**Choice of the mixing fraction.** In a self-consistent calculation of a static polarizability, linear mixing takes a fraction $\beta$ of each newly computed response and keeps $1-\beta$ of the old one. For a single transition with gap $\omega_s$ and Hartree-exchange-correlation kernel element $K$, the feedback ratio is $x=4K/\omega_s$. It is positive for screening and negative for enhancement. Each cycle multiplies the error by $1-\beta(1+x)$, so a given $\beta$ is exact at $x=1/\beta-1$ and loses accuracy on either side. The example uses a model transition with an uncoupled polarizability of 8 bohr³, iterated four times from the undisturbed density.

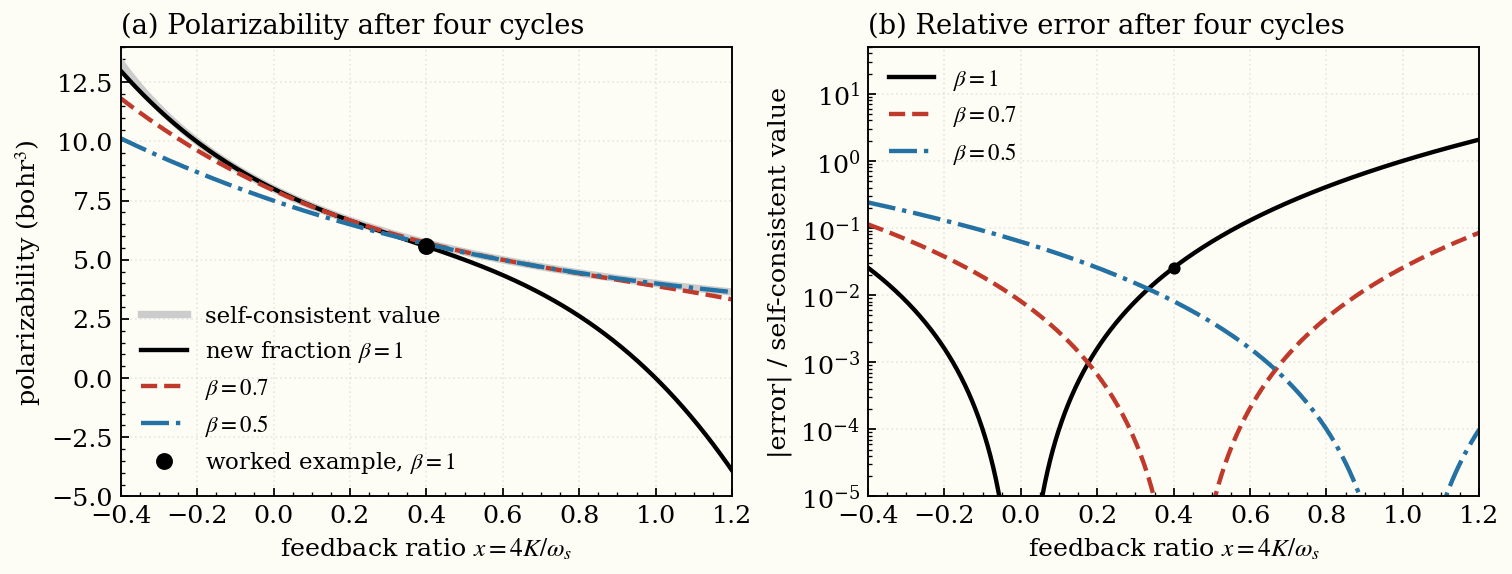

The lowest curve in panel (b) identifies the best of the three fractions at each $x$. Full replacement, $\beta=1$, is best for enhancing or weakly screening feedback, $\beta=0.7$ for intermediate screening, and $\beta=0.5$ for strong screening. Two fractions perform equally where their error factors are opposite in sign:

$$1+x=\frac{2}{\beta_1+\beta_2}.$$

This condition places the handover from red to blue at $x=2/1.2-1\approx0.67$; the handover from black to red follows in the same way. The black–blue crossing marks no change of best choice, since the red curve lies far below it.

Where the black curve in panel (a) passes through zero, full replacement has returned to its starting value. The iteration there alternates between the uncoupled polarizability and zero, and beyond that point it diverges, although the grey self-consistent curve continues smoothly.

**Several transitions.** With many transitions, one $\beta$ must serve a whole set of feedback ratios $x_j$, the eigenvalues of $4W^{-1/2}KW^{-1/2}$, where $W$ is the diagonal matrix of gaps and $K$ is now the kernel matrix. For a stable reference state, every mode contributes non-negatively to the coupled polarizability. The relative error after four cycles is then the average of the ordinates in panel (b) at the $x_j$, weighted by these contributions. The highest ordinate over the occupied range is therefore an upper bound.

If the $x_j$ may lie anywhere in the plotted interval, the two ends of each curve decide the matter. The smallest worst-case error requires equal heights at both ends, a condition that one of the three curves nearly meets. Exact balance gives

$$\beta=\frac{2}{0.6+2.2}\approx0.71,\qquad \left(\frac{2.2-0.6}{2.2+0.6}\right)^4\approx0.11.$$

The intermediate fraction is thus close to the best fixed choice when the feedback is known only to lie within this interval. If the modes are known to cluster tightly, the lowest curve at the cluster decides instead: $\beta=1$ near $x=0$, $\beta=0.7$ near $x=0.43$, and $\beta=0.5$ near $x=1$.